# Subthreshold swing set by bulk and interface gap states

To raise the density of mobile electrons, the gate of a thin-film transistor must at the same time charge the gap states of the film. The six problems below turn that statement into a formula for the subthreshold swing and then put numbers into it. Cover each solution until you have answered the question marked **Predict**.

**Conventions and premises**

- The depth $x$ runs from the insulator interface, $x=0$, to the back of the film, $x=d$.
- The potential $\psi(x)$ is zero at flat band. A positive $\psi$ lowers every electron energy by $q\psi$, with $q>0$. The surface value is $\psi_s=\psi(0)$.
- The bulk deep-state density $g$ counts states per volume and energy, and the interface density $D_{it}$ counts states per area and energy. Both are constant over the energies that the Fermi level $E_F$ sweeps, with a margin of many $kT$ on both sides. In the formulas the energy is in joules, so a density quoted per eV is first converted to one per joule.
- The gate voltage changes slowly enough for all states to stay in equilibrium with $E_F$. The drain voltage is small, so $\psi$ does not vary along the channel.
- The film is uniform and neutral at flat band. Its back surface carries no charge, and the field there is zero.
- The space charge of holes and of mobile electrons is left out. Problem 2 gives the condition for the electrons.

## Problem 1. How much charge do the states take up?

The potential at some depth rises from 0 to $\psi$. Find the change of charge density in the gap states at temperature $T$.

**Predict:** the Fermi function is smeared over a few $kT$. Will the answer depend on $T$?

### Solution

A state that lies at energy $E$ at flat band lies at $E-q\psi$ afterwards. Let $y=(E-E_F)/kT$, $u=q\psi/kT$ and $f(y)=1/(e^{y}+1)$. The number of electrons gained per volume is

$$\Delta n_t = g\,kT\int_{-\infty}^{\infty}\left[f(y-u)-f(y)\right]dy .$$

The infinite limits express the premise that $g$ is constant far beyond the swept range. Write the bracket as an integral over the shift and exchange the order of integration:

$$\int_{-\infty}^{\infty}\left[f(y-u)-f(y)\right]dy=\int_0^u ds\int_{-\infty}^{\infty}\left[-f'(y-s)\right]dy=\int_0^u ds=u .$$

The inner integral is $f(-\infty)-f(\infty)=1$. Hence $\Delta n_t=g\,kT\,u=g\,q\psi$, and

$$\rho=-q^2 g\,\psi .$$

The temperature has cancelled: the smearing removes as many electrons below the Fermi level as it adds above. Donor-like and acceptor-like states give the same result, because each captured electron changes the charge by $-q$.

## Problem 2. How far does the potential reach?

Find $\psi(x)$ in a film of permittivity $\varepsilon_s$ and thickness $d$.

**Predict:** the charge density is proportional to the potential itself. Which functions are proportional to their own second derivative?

### Solution

Poisson's equation, $\psi''=-\rho/\varepsilon_s$, becomes

$$\psi''=\frac{\psi}{L^2},\qquad L=\sqrt{\frac{\varepsilon_s}{q^2 g}} .$$

The solutions are combinations of $e^{x/L}$ and $e^{-x/L}$. The conditions $\psi(0)=\psi_s$ and $\psi'(d)=0$ select

$$\psi(x)=\psi_s\,w(x),\qquad w(x)=\frac{\cosh[(d-x)/L]}{\cosh(d/L)} .$$

For $d\gg L$ this becomes $w=e^{-x/L}$ near the gate, so $L$ is the screening length.

Now find the condition for leaving out the mobile electrons. With Boltzmann statistics their density is $n=n_b e^{q\psi/kT}$, where $n_b$ is the flat-band value. When $\psi$ rises, the mobile density grows at the rate $dn/d\psi=qn/kT$ and the trapped density at the rate $qg$. The first rate is largest at the surface, where $n=n_s$. The mobile charge may therefore be dropped throughout the film if

$$n_s\ll g\,kT .$$

## Problem 3. What capacitance does the film present?

Find the trapped charge per area, $Q_s$, and the capacitance $-dQ_s/d\psi_s$.

**Predict:** if $g$ is made four times larger, does the capacitance of a thick film also become four times larger?

### Solution

Integrate the charge density over the film:

$$Q_s=-q^2g\,\psi_s\int_0^d w\,dx=-q^2 g L\,\psi_s\tanh\frac dL .$$

Since $q^2gL=\varepsilon_s/L=q\sqrt{\varepsilon_s g}$, the capacitance per area is

$$C_b=q\sqrt{\varepsilon_s g}\;\tanh\frac dL .$$

Gauss's law gives the same answer. The field at the surface is $-\psi'(0)=(\psi_s/L)\tanh(d/L)$, and multiplying it by $\varepsilon_s$ gives $-Q_s$.

In a thick film a fourfold $g$ doubles the capacitance. There are four times as many states per volume, but the potential reaches half as deep.

How thick is thick? At $d=L$ the factor $\tanh(d/L)$ is 0.762, and at $d=3L$ it is 0.995. A film that is merely a little thicker than $L$ has not reached the limit; the condition for

$$C_b\to q\sqrt{\varepsilon_s g}$$

is $d\gg L$. In the opposite limit, $d\ll L$, the hyperbolic tangent becomes $d/L$ and $C_b\to q^2 g d$: every state in the film then follows the surface potential.

## Problem 4. How much gate voltage does the surface potential cost?

Add the interface states and an insulator of capacitance $C_i$ per area. Find $dV_G/d\psi_s$.

**Predict:** the film states and the interface states both charge when $\psi_s$ moves. Do their capacitances add directly or reciprocally?

### Solution

The counting of Problem 1, done per area, gives the interface charge

$$Q_{it}=-q^2D_{it}\,\psi_s .$$

Measure the gate voltage from its flat-band value $V_{FB}$, which contains the work-function difference and any fixed charge. The insulator carries the voltage $V_G-V_{FB}-\psi_s$. The extra charge on the gate balances the extra charge behind the insulator:

$$C_i\,(V_G-V_{FB}-\psi_s)=-(Q_s+Q_{it})=(C_b+q^2D_{it})\,\psi_s .$$

Solving for the gate voltage,

$$V_G-V_{FB}=\psi_s\left[1+\frac{C_b+q^2D_{it}}{C_i}\right].$$

The bracket does not depend on $\psi_s$, so it is also the derivative $dV_G/d\psi_s$. The two capacitances add directly, because both charges respond to the same surface potential.

## Problem 5. From surface potential to swing

The subthreshold swing is $S=dV_G/d\log_{10}I$. Take a drain current $I$ proportional to the number of mobile electrons per area, with a constant mobility. Find $S$.

**Predict:** electrons below the surface feel $w\psi_s$, which is smaller than $\psi_s$. Does their share of the current raise or lower $S$?

### Solution

**Step 1: the surface density.** From $n_s=n_be^{q\psi_s/kT}$ it follows that $d\psi_s/d\log_{10}n_s=\ln(10)\,kT/q$. The gate voltage needed per decade of surface density is therefore

$$S_0=\ln(10)\,\frac{kT}{q}\left[1+\frac{C_b+q^2D_{it}}{C_i}\right].$$

**Step 2: the current.** With $u_s=q\psi_s/kT$, the number of mobile electrons per area is

$$N=n_b\int_0^d e^{u_s w(x)}dx .$$

Differentiate its logarithm:

$$\frac{d\ln N}{du_s}=\frac{\int_0^d w\,e^{u_sw}dx}{\int_0^d e^{u_sw}dx}=\langle w\rangle .$$

This is the mean of $w$, weighted with the electron density. Since $I\propto N$,

$$S=\frac{S_0}{\langle w\rangle} .$$

Because $w<1$ below the surface, $\langle w\rangle<1$, and the deeper electrons raise the swing.

**Step 3: strong band bending.** Stop again before reading on: where do the mobile electrons sit when $u_s$ is large?

They crowd towards $w=1$. To see how closely, use $w$ as the integration variable. With $w_d=1/\cosh(d/L)$, the profile obeys $dw/dx=-\sqrt{w^2-w_d^2}/L$. The weight of an interval $dw$ is thus proportional to

$$\frac{e^{-u_s(1-w)}}{\sqrt{w^2-w_d^2}}\,dw .$$

Set $s=u_s(1-w)$. For $u_s\to\infty$ at fixed $d/L$, the square root tends to its value at $w=1$ for every fixed $s$ and cancels from the mean. What remains is

$$u_s\langle 1-w\rangle\to\frac{\int_0^\infty s\,e^{-s}ds}{\int_0^\infty e^{-s}ds}=1 ,$$

so that

$$\langle w\rangle=1-\frac1{u_s}+\dots,\qquad S=S_0\left(1+\frac{1}{u_s}+\dots\right).$$

**The result.** For $d\gg L$ and $q\psi_s\gg kT$, the leading term is

$$\boxed{S=\ln(10)\,\frac{kT}{q}\left[1+\frac{q\sqrt{\varepsilon_s g}+q^2D_{it}}{C_i}\right]}$$

The first condition replaces $\tanh(d/L)$ by 1, and the second replaces $\langle w\rangle$ by 1. The condition $n_s\ll g\,kT$ of Problem 2 sets the upper end of the range of $\psi_s$.

## Problem 6. A nitride-gated film with few deep states

Apply the result to a model of a good hydrogenated amorphous silicon film on a nitride gate insulator. The temperature and $g$ are given; all other entries are assumed parameters of the model.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 300 K | given |
| Deep-state density $g$ | 10¹⁶ cm$^{-3}$ eV$^{-1}$ | given |
| Interface density $D_{it}$ | 10¹¹ cm$^{-2}$ eV$^{-1}$ | assumed |
| Relative permittivity of the film | 12 | assumed |
| Relative permittivity of the nitride | 7 | assumed |
| Nitride thickness | 300 nm | assumed |
| Film thickness $d$ | 1000 nm | assumed |
| Surface potential $\psi_s$ | 0.4 V | assumed |
| Flat-band electron density $n_b$ | 10⁶ cm$^{-3}$ | assumed |

(a) Is the film thick? (b) What swing does the boxed formula give? (c) How much does the finite band bending add? (d) What changes in a film of assumed thickness 200 nm?

**Predict:** which states cost more gate voltage here, those in the bulk or those at the interface?

### Solution

**(a) Conditions.** The screening length is $L=$ 258 nm, so $d/L=$ 3.88 and $\tanh(d/L)=$ 0.9992. The thick-film limit applies to this film. At the assumed surface potential $u_s=$ 15.5, and the ratio $n_s/(g\,kT)$ is 0.020, so the mobile charge may be left out.

**(b) The swing.** The three capacitances per area are

| Capacitance | Value in F/cm² | Divided by $C_i$ |
|---|---|---|
| Nitride, $C_i$ | 2.07 × 10⁻⁸ | 1 |
| Bulk states, $q\sqrt{\varepsilon_s g}$ | 4.13 × 10⁻⁸ | 2.00 |
| Interface states, $q^2D_{it}$ | 1.60 × 10⁻⁸ | 0.776 |

The bulk states cost more gate voltage than the interface states. With $\ln(10)\,kT/q=$ 59.5 mV, the boxed formula gives

$S=$ 225 mV per decade.

**(c) Finite band bending.** Evaluating the two integrals of Problem 5 with the full profile gives $\langle w\rangle=$ 0.930. The swing of the current at this surface potential is then $S_0/\langle w\rangle=$ 241 mV per decade, which is 7.5 percent above the boxed value. The estimate $1/u_s$ alone gives 6.5 percent.

**(d) The thinner film.** Now $d/L=$ 0.777, and $\tanh(d/L)=$ 0.651. The bulk states present a smaller capacitance, and the boxed formula no longer applies. Keep $\tanh(d/L)$ in $C_b$ and recompute the mean, which becomes $\langle w\rangle=$ 0.923. At the same surface potential the swing is 198 mV per decade. It is lower than in the thick film although $g$ and $D_{it}$ are unchanged: the film ends before the potential has decayed, so there are fewer states to charge.

The subthreshold swing is plotted against the film thickness $d$, with the surface potential held at 0.4 V and all other parameters as in the table. Both $S$ and $S_0$ climb steeply while $d$ is below the screening length $L$ and level off once $d$ is several times $L$. There $S_0$ meets the boxed value, while the swing $S$ of the current stays above it because the band bending is finite.

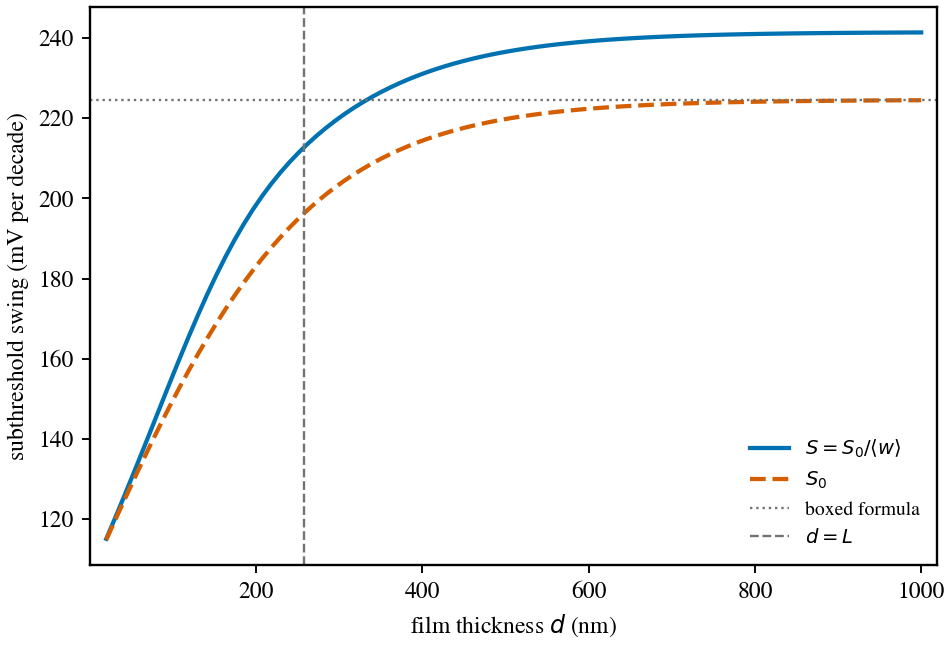

